# The constant prefactor behind the temperature of fastest crystal growth

## Conventions and result

- Planar crystal–melt interface at uniform temperature $T<T_m$; $k$ is the Boltzmann constant.
- $\Delta S>0$: entropy of fusion per atom, liquid minus crystal. $\Delta H=T_m\Delta S$: enthalpy of fusion per atom. Both are constant in $T$.
- $E>0$: activation energy for attachment, constant in $T$.
- $u$: growth speed, positive when the crystal advances.

The free energy gained per attached atom is $\Delta S(T_m-T)$. Attachment minus detachment gives

$$u=u_0\,e^{-E/kT}\left[1-e^{-\Delta S(T_m-T)/kT}\right].$$

If $u_0$ is constant, growth is fastest at

$$T_0=\frac{T_m}{1+\dfrac{k}{\Delta S}\ln\!\left(1+\dfrac{\Delta H}{E}\right)}.$$

The assumption examined here is the constancy of $u_0$. The constancy of $E$, $\Delta S$ and $\Delta H$ is kept.

## Where the assumption enters

Use the scaled quantities

$$z=\frac{T_m}{T},\qquad s=\frac{\Delta S}{k},\qquad \varepsilon=\frac{E}{kT_m}.$$

Then $E/kT=\varepsilon z$, $\Delta S(T_m-T)/kT=s(z-1)$ and $\Delta H/E=s/\varepsilon$. The logarithm of the speed is

$$\ln u=\ln u_0-\varepsilon z+\ln\!\left[1-e^{-s(z-1)}\right].$$

Its derivative is

$$\frac{d\ln u}{dz}=\frac{d\ln u_0}{dz}-\varepsilon+\frac{s}{e^{s(z-1)}-1}.$$

The assumption deletes the first term on the right. What remains vanishes when $e^{s(z-1)}=1+s/\varepsilon$, so

$$z_0=1+\frac1s\ln\!\left(1+\frac{s}{\varepsilon}\right),\qquad T_0=\frac{T_m}{z_0}.$$

The last term of the derivative falls steadily from $+\infty$ at $z=1$ to zero at large $z$. The derivative therefore changes sign once, from plus to minus, and $z_0$ is the maximum.

## Dropping it

Let attachment and detachment share an attempt rate that varies as a power of temperature:

$$u_0(T)=u_m\left(\frac{T}{T_m}\right)^n=u_m z^{-n},\qquad n\ge 0,$$

with $u_m$ constant. Because both directions share the factor, $u$ still vanishes at $T_m$.

Two premises fix $n$:

- Attempts at the thermal speed over a fixed length: the mean speed $\sqrt{8kT/\pi m}$ of atoms of mass $m$ gives $n=1/2$.
- Attempts at the rate $kT/h$, with $h$ the Planck constant: $n=1$.

The condition for the peak becomes

$$F(z,n)=-\varepsilon-\frac nz+\frac{s}{e^{s(z-1)}-1}=0.$$

**One peak.** For $z>1$ the condition is equivalent to

$$(\varepsilon z+n)\,Q(z)=s,\qquad Q(z)=\frac{e^{s(z-1)}-1}{z}.$$

With $w=s(z-1)$,

$$z^2Q'(z)=\left[e^w(w-1)+1\right]+s\,e^w .$$

The bracket is zero at $w=0$ and has derivative $we^w\ge0$, so $Q'>0$. The left side of the condition rises from zero without bound and meets $s$ once, at $z_n$. Below $z_n$ one has $F>0$, above it $F<0$: a maximum.

**Sign of the shift.** At fixed $z$ the left side grows with $n$. Hence $z_n<z_0$ for $n>0$, and the peak temperature $T_n=T_m/z_n$ lies above $T_0$.

## First correction

Expand $z_n=z_0+nz_1+O(n^2)$. At $n=0$, where $e^{s(z_0-1)}=1+s/\varepsilon$,

$$\frac{\partial F}{\partial z}=-\frac{s^2e^{s(z_0-1)}}{\left(e^{s(z_0-1)}-1\right)^2}
=-\varepsilon(\varepsilon+s).$$

This is nonzero, so the expansion exists. The terms linear in $n$ give

$$-\frac1{z_0}-\varepsilon(\varepsilon+s)z_1=0
\quad\Rightarrow\quad
z_1=-\frac{1}{z_0\,\varepsilon(\varepsilon+s)}.$$

From $T=T_m/z$, a small change obeys $\delta T=-T_m\,\delta z/z_0^2$. Therefore

$$\boxed{\,T_n-T_0=\frac{n\,k^2T_0^3}{E(E+\Delta H)}+O(n^2)\,}$$

and the relative shift in linear order is

$$q=\frac{n(kT_0)^2}{E(E+\Delta H)}.$$

## Reading the correction

Multiply the first two terms of $F$ by $kT_m$. They become $-(E+nkT)$. The prefactor thus acts in the peak condition as an added activation energy $nkT$:

$$T_n=\frac{T_m}{1+\dfrac{k}{\Delta S}\ln\!\left(1+\dfrac{\Delta H}{E+nkT_n}\right)}.$$

Insert $T_0$ for $T_n$ on the right to obtain an explicit estimate:

$$T_*=\frac{T_m}{1+\dfrac{k}{\Delta S}\ln\!\left(1+\dfrac{\Delta H}{E+nkT_0}\right)}.$$

- The right side rises with the temperature inserted. Since $0<T_0<T_n$, it follows that $T_0<T_*<T_n$.
- Differentiating the closed form gives $dT_0/dE=kT_0^2/[E(E+\Delta H)]$. Multiplied by $nkT_0$, this is the boxed shift. So $T_*$ contains the first correction in full.

## Size for weakly activated attachment

Take a model elemental melt of the antimony kind. Every material parameter is assumed:

- melting temperature $T_m$ = 900 K;
- fusion entropy $\Delta S/k$ = 2.6;
- activation energy $E$ = 0.10 eV;
- thermal-speed attempts, $n=1/2$.

The results are the model's, not measured properties of antimony.

The fusion enthalpy is $\Delta H$ = 0.202 eV per atom. Here "weakly activated" means $E<\Delta H$, which the model satisfies.

| Quantity | Value |
|---|---:|
| $T_0$, constant prefactor | 631.7 K |
| added energy $nkT_0$ | 27.2 meV |
| first correction | 31.0 K |
| $q$, first correction relative to $T_0$ | 4.9 % |
| explicit estimate $T_*$ | 659.2 K |
| $T_n$, root of $F$ | 660.3 K |
| full shift $T_n-T_0$ | 28.6 K |

The first correction overshoots the full shift by 8.6 %. The estimate $T_*$ lies closer to $T_n$ than the linear value $T_0(1+q)$ does.

With attempts at $kT/h$ instead, $n=1$ doubles the first correction to 62.1 K. The root of $F$ then gives a full shift of 52.7 K.

## Why weak activation matters

In scaled form $q=n/[z_0^2\varepsilon(\varepsilon+s)]$. At fixed $s$ and $n$,

$$\frac{d}{d\varepsilon}\ln\frac1q=\frac{2\varepsilon+s-2/z_0}{\varepsilon(\varepsilon+s)}.$$

Since $z_0>1$, this is positive whenever $s\ge2$. The model meets that condition, so its relative correction grows as the activation energy falls. Three assumed values of $E$, with the other parameters unchanged and $n=1/2$:

| $E$ (eV) | $T_0$ (K) | First correction (K) | Full shift (K) | $q$ (%) |
|---:|---:|---:|---:|---:|
| 0.05 | 555.0 | 50.5 | 45.5 | 9.1 |
| 0.10 | 631.7 | 31.0 | 28.6 | 4.9 |
| 0.15 | 677.9 | 21.9 | 20.4 | 3.2 |

**The limit $E\to0$.** The logarithm in the closed form diverges, so $T_0\to0$. With $n>0$ the condition tends to $nQ(z)=s$, which has a finite root. For the model with $n=1/2$ the peak then stays at 468.2 K.

The linear formula cannot describe this limit. Its numerator $(kT_0)^2$ falls as $\Delta H^2/\ln^2(\Delta H/E)$, while its denominator falls as $E\,\Delta H$. Hence $q\to\infty$. At vanishing activation energy the peak condition must be solved with the prefactor in place.

How far can the first correction be trusted as the activation energy falls? The plot compares $T_0$, the root $T_n$ and the linear value $T_0(1+q)$ as functions of $E$, with $T_m$ = 900 K, $\Delta S/k$ = 2.6 and $n=1/2$ held fixed. The linear value follows $T_n$ closely at the larger activation energies but turns upward at small $E$, where $T_n$ approaches its finite limit and $T_0$ keeps falling.

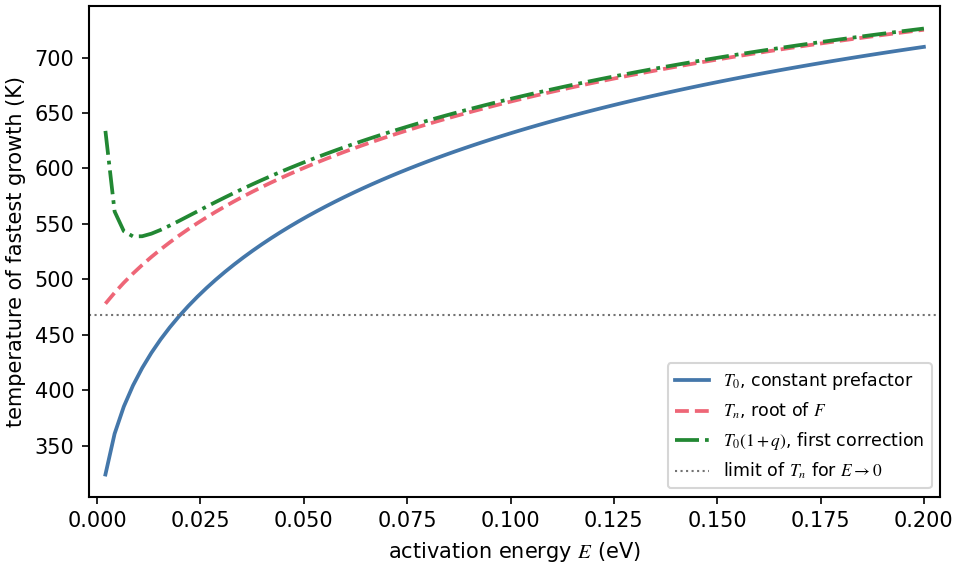

## Consequence for the peak speed

Let $U_0$ be the peak speed for a constant prefactor $u_m$, and $U_n$ the peak speed for $u_m(T/T_m)^n$. The two prefactors agree at $T_m$.

- The maximum $U_n$ is at least the speed at $T_0$: $U_n\ge(T_0/T_m)^nU_0$.
- At $T_n$ the constant-prefactor speed is at most $U_0$: $U_n\le(T_n/T_m)^nU_0$.

Together,

$$\left(\frac{T_0}{T_m}\right)^n\le\frac{U_n}{U_0}\le\left(\frac{T_n}{T_m}\right)^n .$$

For the model with $E$ = 0.10 eV and $n=1/2$, the bounds are 0.838 and 0.857, and the ratio is 0.847. The varying prefactor moves the peak to a higher temperature and, with this normalisation, lowers it.